\textbf{Question}

\textbf{How does cloning a system $m$ times give its configurational entropy, and why is the glass found at a maximum with $m<1$?}

In Monasson's replica construction one computes the free energy $\Phi(m,T)$ of $m$ copies of a liquid confined to the same metastable state, and reads the configurational entropy off a derivative with respect to $m$. I do not see how a derivative with respect to the number of copies can count states. Nor do I see why the free energy of the glass is the \emph{maximum} of $\Phi/m$, when equilibrium minimises free energies, or what is gained by taking fewer than one copy. Could someone derive this from stated assumptions, and carry it through for three-dimensional hard spheres with the Carnahan--Starling equation of state, as far as the Kauzmann packing fraction?

\textbf{Answer}

The number $m$ multiplies the free energy of a state in the Boltzmann weight, but it does not multiply the number of states. Varying $m$ at fixed temperature therefore separates the two, through a Legendre transformation. Sections 1 to 4 derive this for any system that meets the premises; the remaining sections compute $\Phi$ for a model of hard spheres.

\subsection*{1. Premises}

Set $k_B=1$ and $\beta=1/T$. The system has $N$ particles at fixed density, with $N\to\infty$. Free energies and entropies are divided by $N$.

\textbf{Premise 1.} Configuration space divides into metastable states $\alpha$, and configurations that differ by a relabelling of particles belong to the same state. The Boltzmann integral over state $\alpha$ defines its free energy $f_\alpha(T)$, so that the partition function is
\begin{equation}
Z=\sum_\alpha e^{-\beta Nf_\alpha}.
\end{equation}

\textbf{Premise 2.} To leading exponential order, the number of states with free energy between $f$ and $f+df$ is $e^{N\Sigma(f)}df$ for $f_{\min}\le f\le f_{\max}$, and there are no states outside this interval. The configurational entropy $\Sigma(f)$ is smooth on the closed interval, with
\begin{equation}
\Sigma(f_{\min})=0,\qquad \Sigma''(f)<0,\qquad \Sigma'(f)>0\ \text{ for } f<f_{\max}.
\end{equation}
The function $\Sigma$ and the two end points depend smoothly on $T$; this argument is suppressed.

\textbf{Premise 3.} An attraction between $m$ copies of the system, the clones, confines them to the same state. The attraction is sent to zero after $N\to\infty$, and in this order of limits it leaves each $f_\alpha$ unchanged.

\subsection*{2. The free energy of the clones}

Independent clones would have the partition function $Z^m$, a sum over $m$ separate state labels. By Premise 3 the terms with all labels equal are the ones retained:
\begin{equation}\label{eq:Zm}
Z_m=\sum_\alpha e^{-\beta mNf_\alpha}\simeq\int_{f_{\min}}^{f_{\max}}df\;e^{-\beta N[mf-T\Sigma(f)]}.
\end{equation}
The state is chosen once for all clones, so $\Sigma$ appears once, while $f$ appears $m$ times. The sum in \eqref{eq:Zm} is defined for every real $m>0$, and we take it as the definition of $Z_m$ when $m$ is not an integer. By Laplace's method the largest value of the integrand fixes the limit:
\begin{equation}\label{eq:Phi}
\Phi(m,T)\equiv-\lim_{N\to\infty}\frac{T}{N}\ln Z_m=\min_{f_{\min}\le f\le f_{\max}}\,[\,mf-T\Sigma(f)\,].
\end{equation}
The free energy of the original system is $F(T)=\Phi(1,T)$.

The bracket has second derivative $-T\Sigma''>0$, so it has a unique minimiser $f^*(m,T)$. If this lies inside the interval, it obeys
\begin{equation}\label{eq:saddle}
\Sigma'(f^*)=\beta m .
\end{equation}
Since $\Sigma'$ decreases with $f$, an interior solution exists for $m_0<m<m^*$, where
\begin{equation}\label{eq:mstar}
m_0(T)=T\,\Sigma'(f_{\max}),\qquad m^*(T)=T\,\Sigma'(f_{\min}).
\end{equation}
Differentiating \eqref{eq:saddle} at fixed $T$ gives
\begin{equation}\label{eq:slope}
\frac{\partial f^*}{\partial m}=\frac{\beta}{\Sigma''(f^*)}<0 .
\end{equation}
Raising $m$ thus selects states of lower free energy, while the states themselves, which are fixed by $T$, stay the same. At $m=m^*$ the minimiser reaches $f_{\min}$. For larger $m$ the bracket in \eqref{eq:Phi} increases over the whole interval, and the minimiser stays at the lower end, where $\Sigma=0$:
\begin{equation}\label{eq:frozen}
\Phi(m,T)=m f_{\min}\qquad (m\ge m^*).
\end{equation}

\subsection*{3. Why a derivative counts states}

For $m_0<m<m^*$, differentiate $\Phi=mf^*-T\Sigma(f^*)$ at fixed $T$:
\begin{equation}\label{eq:fstar}
\frac{\partial\Phi}{\partial m}=f^*+\bigl[m-T\Sigma'(f^*)\bigr]\frac{\partial f^*}{\partial m}=f^* .
\end{equation}
The square bracket vanishes by \eqref{eq:saddle}. Write $\Sigma_m(T)=\Sigma(f^*(m,T))$ and solve $\Phi=mf^*-T\Sigma_m$ for it:
\begin{equation}\label{eq:Sigma}
\Sigma_m=\beta\left(m\frac{\partial\Phi}{\partial m}-\Phi\right)=m^2\frac{\partial}{\partial m}\left(\frac{\beta\Phi}{m}\right).
\end{equation}
Equations \eqref{eq:fstar} and \eqref{eq:Sigma} give the curve $\Sigma(f)$ in parametric form, with $m$ as the parameter. Adding a clone costs the free energy $f^*$ of the occupied state and brings no new choice of state. Subtracting $\Phi$ from $m$ times this cost leaves $T\Sigma_m$.

One more derivative, with \eqref{eq:slope}, gives
\begin{equation}\label{eq:curv}
\frac{\partial^2\Phi}{\partial m^2}=\frac{\beta}{\Sigma''(f^*)}<0,\qquad
\frac{\partial\Sigma_m}{\partial m}=\beta m\frac{\partial^2\Phi}{\partial m^2}<0 .
\end{equation}
So $\Phi$ is concave in $m$, and $\Sigma_m$ falls to zero as $m$ rises to $m^*$.

\subsection*{4. The ideal glass transition and the maximum}

\textbf{Premise 4.} Treating the cloned system as a liquid gives a function $\Phi_{\rm liq}(m,T)$ that is smooth in real $m$, has a negative second derivative in $m$, and equals $\Phi$ for $m_0<m\le m^*$. For $m>m^*$ it is a continuation that differs from \eqref{eq:frozen}. From here on $\Sigma_m$ denotes \eqref{eq:Sigma} evaluated with $\Phi_{\rm liq}$.

\textbf{Premise 5.} In the range of temperatures considered, $m_0<1$, and $m^*(T)$ increases with $T$ and passes through $1$ with nonzero slope at a temperature $T_K$.

Above $T_K$ we have $m^*>1$, so the physical value $m=1$ has an interior minimiser. Then $F=f^*-T\Sigma_1$ with $\Sigma_1>0$, and exponentially many states share the Boltzmann weight: this is the liquid. At $T_K$ the minimiser for $m=1$ reaches $f_{\min}$, so the ideal glass transition is fixed by
\begin{equation}\label{eq:TK}
\Sigma_{m=1}(T_K)=0 .
\end{equation}
Below $T_K$ we have $m^*<1$, and \eqref{eq:frozen} gives $F=f_{\min}$: this is the ideal glass. The point $m=1$ now lies outside the range in which $\Phi_{\rm liq}$ equals $\Phi$. The point $m=m^*<1$ still belongs to that range, and there $\Phi_{\rm liq}=m^*f_{\min}$. This is the gain from taking fewer than one clone: a liquid calculation at $m^*$ yields the free energy of the glass at $m=1$.

To locate $m^*$ from $\Phi_{\rm liq}$, rewrite \eqref{eq:Sigma} as
\begin{equation}\label{eq:psi}
\frac{\partial}{\partial m}\left(\frac{\Phi_{\rm liq}}{m}\right)=\frac{T\,\Sigma_m}{m^2}.
\end{equation}
By Premise 4 and the second relation in \eqref{eq:curv}, $\Sigma_m$ decreases with $m$. It is positive below $m^*$ and negative above it. Hence $\Phi_{\rm liq}/m$ rises up to $m^*$ and falls beyond, and
\begin{equation}\label{eq:glass}
F_{\rm glass}=f_{\min}=\frac{\Phi_{\rm liq}(m^*,T)}{m^*}=\max_{m_0<m\le1}\frac{\Phi_{\rm liq}(m,T)}{m}\qquad(T<T_K).
\end{equation}

This agrees with the minimum principle, which has already been applied to $f$ in \eqref{eq:Phi}. Inserting the trial value $f=f_{\min}$ there gives $\Phi/m\le f_{\min}$ for every $m$. Each $m$ supplies a lower bound on the free energy of the glass, and \eqref{eq:glass} picks the largest of these bounds.

The order of the transition follows by expanding $F_{\rm liq}=\Phi_{\rm liq}(1,T)$ about $m^*$. By \eqref{eq:curv} and \eqref{eq:psi}, the second derivative of $\Phi_{\rm liq}/m$ at its maximum is $\beta/[m^*\Sigma''(f_{\min})]$. Therefore
\begin{equation}\label{eq:gap}
F_{\rm glass}-F_{\rm liq}=\frac{\beta(1-m^*)^2}{2|\Sigma''(f_{\min})|}+O\bigl((1-m^*)^3\bigr).
\end{equation}
By Premise 5, $1-m^*$ vanishes linearly in $T_K-T$. The free energy and the entropy are thus continuous at $T_K$, and there is no latent heat. The specific heat $-T\,d^2F/dT^2$ drops on cooling by $(dm^*/dT)^2/|\Sigma''(f_{\min})|$, evaluated at $T_K$.

As a case in closed form, take $\Sigma(f)=\sigma-(f-f_0)^2/2\Delta^2$ with positive constants $\sigma$ and $\Delta$, and with $f_{\max}=f_0$ independent of $T$. Equation \eqref{eq:saddle} gives $f^*=f_0-\beta m\Delta^2$, so
\begin{equation}
\frac{\Phi_{\rm liq}}{m}=f_0-\frac{\beta m\Delta^2}{2}-\frac{T\sigma}{m}.
\end{equation}
The maximum lies at $m^*=T/T_K$ with $T_K=\Delta/\sqrt{2\sigma}$. Its height is $f_0-\Delta\sqrt{2\sigma}$, which is the lower zero of $\Sigma(f)$, as \eqref{eq:glass} requires.

\subsection*{5. Hard spheres: the entropy of the cloned liquid}

Take the sphere diameter as the unit of length, so that number density $\rho$ and packing fraction $\varphi$ are related by $\varphi=\pi\rho/6$. Set the thermal wavelength to $1$. Another value would add a constant to $f$, hence a term linear in $m$ to $\Phi$, and such a term drops out of \eqref{eq:Sigma}.

Allowed configurations have zero potential energy, so $s=-\beta f$ is the positional entropy of a state, and compression takes the place of cooling. With $\mathcal S(m,\varphi)=-\beta\Phi_{\rm liq}$, equations \eqref{eq:fstar}, \eqref{eq:Sigma} and \eqref{eq:glass} become
\begin{equation}\label{eq:dict}
s^*=\frac{\partial\mathcal S}{\partial m},\qquad
\Sigma_m=\mathcal S-m\frac{\partial\mathcal S}{\partial m},\qquad
s_{\rm glass}=\min_m\frac{\mathcal S}{m}.
\end{equation}
Three further premises define the model.

\textbf{Premise 6.} At all densities used, the uncloned liquid is assumed to obey the Carnahan--Starling equation. Its reduced pressure $p=\beta P/\rho$ and the contact value $g$ of its pair distribution function are
\begin{equation}\label{eq:CS}
p_{\rm liq}=1+4\varphi g=\frac{1+\varphi+\varphi^2-\varphi^3}{(1-\varphi)^3},\qquad g=\frac{1-\varphi/2}{(1-\varphi)^3}.
\end{equation}
Integrating $p=-\varphi\,ds/d\varphi$ from the ideal gas gives
\begin{equation}\label{eq:sliq}
s_{\rm liq}=1-\ln\frac{6\varphi}{\pi}-\frac{4\varphi-3\varphi^2}{(1-\varphi)^2}.
\end{equation}

\textbf{Premise 7.} Clones in the same state form a uniform liquid of $N$ molecules, each holding one sphere from every clone. Spheres of the same clone exclude each other, and spheres of different clones do not. The spheres of a molecule are independent Gaussian displacements from a common centre $\mathbf X$:
\begin{equation}\label{eq:cage}
\rho(\mathbf x_1,\dots,\mathbf x_m)=\rho\int d^3X\prod_{a=1}^m\gamma_A(\mathbf x_a-\mathbf X),\qquad
\gamma_A(\mathbf u)=\frac{e^{-(u^2/A)/2}}{(2\pi A)^{3/2}}.
\end{equation}
The cage variance $A$ is a variational parameter. Formulas derived for integer $m$ are continued to real $m$.

The ideal part of the entropy functional is the integral of $\rho(1-\ln\rho)$, taken with the molecular density \eqref{eq:cage} over all $m$ positions. Let $\mathbf x_c$ be the mean of these positions. Since $\sum_a|\mathbf x_a-\mathbf X|^2=\sum_a|\mathbf x_a-\mathbf x_c|^2+m|\mathbf X-\mathbf x_c|^2$, the integral over $\mathbf X$ gives
\begin{equation}
\rho(\mathbf x_1,\dots,\mathbf x_m)=\frac{\rho}{m^{3/2}(2\pi A)^{3(m-1)/2}}\exp\left(-\frac{1}{2}\sum_a\frac{|\mathbf x_a-\mathbf x_c|^2}{A}\right).
\end{equation}
The quadratic form in the exponent has $3(m-1)$ independent modes, each with mean $1/2$. The ideal entropy per molecule is therefore
\begin{equation}\label{eq:ideal}
\mathcal S_{\rm id}=1-\ln\rho+\frac32\ln m+\frac32(m-1)\bigl[1+\ln(2\pi A)\bigr].
\end{equation}

For the interaction, consider two molecules whose centres are separated by $\mathbf R$. The separation of their two spheres in any one clone is Gaussian about $\mathbf R$, with a variance $D$ per component that is twice the cage variance $A$. With $\theta$ the unit step function, these spheres avoid overlap with probability
\begin{equation}
q(R)=\int d^3r\,\gamma_D(\mathbf r-\mathbf R)\,\theta(r-1).
\end{equation}
Now mark each molecule by its sphere in clone 1. If the two markers are separated by $\mathbf r$, then $\mathbf R$ is distributed as $\gamma_D(\mathbf R-\mathbf r)$, and at given $\mathbf R$ the other $m-1$ clones are independent. The probability of no overlap in any clone is
\begin{equation}\label{eq:pair}
\theta(r-1)\int d^3R\,\gamma_D(\mathbf R-\mathbf r)\,q(R)^{m-1}\equiv\theta(r-1)\,[1+w(r)].
\end{equation}
The function $w$ decays once $r-1$ exceeds a few times $\sqrt A$, because $q$ then tends to $1$ over the width of the Gaussian.

\textbf{Premise 8.} The excess entropy of the molecules is that of a simple liquid with the pair Boltzmann factor \eqref{eq:pair}. It is taken to first order in $w$ and to leading order in $\sqrt A$, for cages with $A\ll\min(1,m)$.

The hard-sphere weight is then multiplied by $\prod_{i<j}[1+w(r_{ij})]$. To first order, the logarithm of the partition function gains the hard-sphere average of $\sum_{i<j}w(r_{ij})$. Across the thin layer where $w$ acts, the pair distribution function is replaced by its contact value, so the gain per molecule is
\begin{equation}\label{eq:dS}
\delta\mathcal S=\frac{\rho g}{2}\int_{r>1}d^3r\,w(r)=\frac{\rho g}{2}\int d^3R\,\bigl[q(R)^m-q(R)\bigr].
\end{equation}
The second form follows from \eqref{eq:pair} by integrating over $\mathbf r$ first, which supplies one factor $q(R)$.

The last integrand is concentrated near $R=1$, where to leading order the excluded sphere is replaced by its tangent plane. With $t=(R-1)/(2\sqrt A)$, this gives $q=E(t)$ and $d^3R=8\pi\sqrt A\,dt$, where
\begin{equation}\label{eq:Q}
E(t)=\frac{1+\operatorname{erf}t}{2},\qquad
Q(m)=\int_{-\infty}^{\infty}dt\,\bigl[E^m-E\bigr]\equiv(1-m)K(m).
\end{equation}
The integrand of $Q$ has the sign of $1-m$, so $K>0$. From \eqref{eq:dS} we obtain $\delta\mathcal S=4\pi\rho g\sqrt A\,(1-m)K$. Adding this and the hard-sphere excess entropy to \eqref{eq:ideal} gives
\begin{equation}\label{eq:Svar}
\mathcal S(m,\varphi;A)=s_{\rm liq}+\frac32\ln m+(m-1)\left[\frac32+\frac32\ln(2\pi A)-4\pi\rho gK\sqrt A\right].
\end{equation}
At $m=1$ this reduces to $s_{\rm liq}$.

The square bracket is stationary when $3/\sqrt A=4\pi\rho gK$. For $m>1$ this point maximises the entropy, as the variational principle requires, and by Premise 7 the same point is continued to $m<1$. Thus, with $\pi\rho=6\varphi$,
\begin{equation}\label{eq:S}
\sqrt{A_m}=\frac{1}{8\varphi gK(m)},\qquad
\mathcal S=s_{\rm liq}+\frac32\ln m+\frac32(m-1)\bigl[\ln(2\pi A_m)-1\bigr].
\end{equation}

\subsection*{6. Hard spheres: configurational entropy and glass}

Write $k(m)=K'/K$, so that $\partial_m\ln A_m=-2k$. Inserting \eqref{eq:S} in the first relation of \eqref{eq:dict} gives
\begin{equation}\label{eq:sstar}
s^*=\frac32\left[\ln(2\pi A_m)+\frac1m-1\right]+3(1-m)k .
\end{equation}
In $\Sigma_m=\mathcal S-ms^*$ the terms $m\ln(2\pi A_m)$ cancel, and the rest separates into a function of density and a function of $m$:
\begin{equation}\label{eq:BH}
\begin{aligned}
\Sigma_m(\varphi)&=B(\varphi)+H(m),\\
B(\varphi)&=s_{\rm liq}+3\ln(8\varphi g),\\
H(m)&=\frac32\ln\frac{mK^2}{2\pi}-3m(1-m)k .
\end{aligned}
\end{equation}
The glass lies at $B(\varphi)+H(m^*)=0$, and the Kauzmann packing fraction $\varphi_K$ is the solution with $m^*=1$. Since $\partial_m(\mathcal S/m)=-\Sigma_m/m^2$, such a point is a minimum of $\mathcal S/m$ if
\begin{equation}\label{eq:Hp}
H'(m)=\frac{3}{2m}+6mk-3m(1-m)k'
\end{equation}
is negative there. The derivatives needed follow from \eqref{eq:Q}: the $n$th derivative of $Q$ is $\int E^m(\ln E)^n\,dt$, and at $m=1$ we have $K(1)=-Q'(1)$ and $K'(1)=-Q''(1)/2$.

We seek solutions with $\varphi\ge1/2$. Define
\begin{equation}
\lambda(\varphi)=\frac{d\ln(\varphi g)}{d\ln\varphi}=\frac{1+2\varphi}{1-\varphi}-\frac{\varphi}{2-\varphi}.
\end{equation}
Dropping the last term of $\lambda$ gives the bound
\begin{equation}\label{eq:mono}
-\varphi B'=p_{\rm liq}-3\lambda>\frac{-2+\varphi+10\varphi^2-7\varphi^3}{(1-\varphi)^3}.
\end{equation}
The numerator equals $1/8$ at $\varphi=1/2$ and has the positive derivative $(1-\varphi)(1+21\,\varphi)$. So $B$ decreases for $1/2\le\varphi<1$, and each $m^*$ corresponds to at most one density in that range.

The pressure of the glass is $-\varphi\,ds_{\rm glass}/d\varphi$. Because $\mathcal S/m$ is stationary at $m^*$, the change of $m^*$ with density does not contribute, and \eqref{eq:S} gives
\begin{equation}\label{eq:p}
p_{\rm glass}=\frac{p_{\rm liq}-3(1-m^*)\lambda}{m^*}.
\end{equation}
At $m^*=1$ this equals $p_{\rm liq}$, so the pressure is continuous at $\varphi_K$.

For $m\to0$, substitute $t=-v/\sqrt m$ in \eqref{eq:Q}. Since $\ln E=-t^2+O(\ln|t|)$ as $t\to-\infty$, the power $E^m$ tends to $e^{-v^2}$ for $v>0$. Hence $\sqrt m\,Q\to\sqrt\pi/2$ and $m^{3/2}Q'\to-\sqrt\pi/4$. It follows that $mK^2\to\pi/4$ and $mk\to-1/2$, so
\begin{equation}\label{eq:H0}
H(0)=\frac32\,(1-\ln8).
\end{equation}
In this limit the numerator of \eqref{eq:p} stays positive by \eqref{eq:mono}. The pressure therefore diverges as $1/m^*$ at the density where $B(\varphi)+H(0)=0$, while $A_m$ vanishes in proportion to $m^*$.

\subsection*{7. Numerical illustration}

The following numbers belong to the model defined by Premises 1 to 8, with compression in place of cooling. Quadrature gives $K(1)=-\int E\ln E\,dt=0.6387$, and hence $H(1)=-4.102$. By \eqref{eq:BH}, the configurational entropy of the equilibrium liquid is
\begin{equation}
\Sigma_1(\varphi)=s_{\rm liq}(\varphi)-\frac32\ln\frac{2\pi}{[8\varphi gK(1)]^2}.
\end{equation}
At $\varphi=0.58$ it equals $0.749$ per particle. It decreases on compression and vanishes at
\begin{equation}
\varphi_K=0.618.
\end{equation}

For the glass, choose $m^*$ and solve $B(\varphi)=-H(m^*)$ for the density. Equations \eqref{eq:S}, \eqref{eq:sstar} and \eqref{eq:p} then give the cage size in diameters, the entropy $s_{\rm glass}=s^*(m^*)$ and the reduced pressure.

\begin{center}
\begin{tabular}{cccccccc}
\hline
$m^*$ & $K$ & $H$ & $H'$ & $\varphi$ & $\sqrt{A_m}$ & $s_{\rm glass}$ & $p_{\rm glass}$\\
\hline
$1$ & $0.639$ & $-4.102$ & $-2.46$ & $0.618$ & $0.0256$ & $-8.23$ & $31.5$\\
$3/4$ & $0.770$ & $-3.488$ & $-2.46$ & $0.639$ & $0.0175$ & $-9.52$ & $44.9$\\
$1/2$ & $0.996$ & $-2.874$ & $-2.46$ & $0.657$ & $0.0115$ & $-11.00$ & $70.3$\\
$1/4$ & $1.517$ & $-2.257$ & $-2.48$ & $0.671$ & $0.0066$ & $-13.13$ & $144.7$\\
\hline
\end{tabular}
\end{center}

In every row $H'<0$, so each is a minimum of $\mathcal S/m$, that is, a maximum of $\Phi_{\rm liq}/m$. At $\varphi=0.657$, where $m^*=1/2$, the continued liquid would have the entropy $-10.53$ and the negative configurational entropy $-1.23$. The glass has the lower entropy $-11.00$ and zero configurational entropy. With \eqref{eq:H0}, the ideal glass of the model extends from $\varphi_K=0.618$, where $m^*=1$, to $\varphi=0.684$, where $m^*\to0$ and the pressure diverges.

Why is the glass found at a maximum with $m<1$? The figure shows $\beta\Phi_{\rm liq}/m=-\mathcal S/m$ against $m$ at $\varphi=0.657$: its slope is $\Sigma_m/m^2$, so it rises while the configurational entropy is positive and reaches $\beta f_{\min}=11.00$ at $m^*=1/2$, where that entropy vanishes. For larger $m$ the true $\beta\Phi/m$ stays on the horizontal line, so the height of the maximum is the free energy of the glass at $m=1$, whereas the continued liquid, with $\Sigma_m<0$, falls to $10.53$ there.

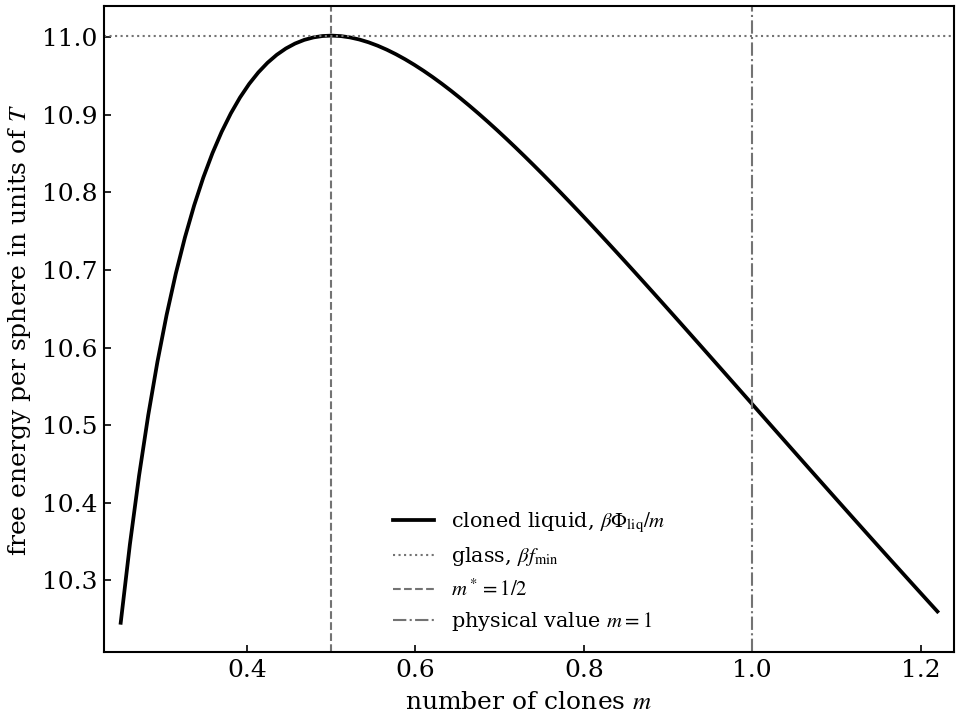

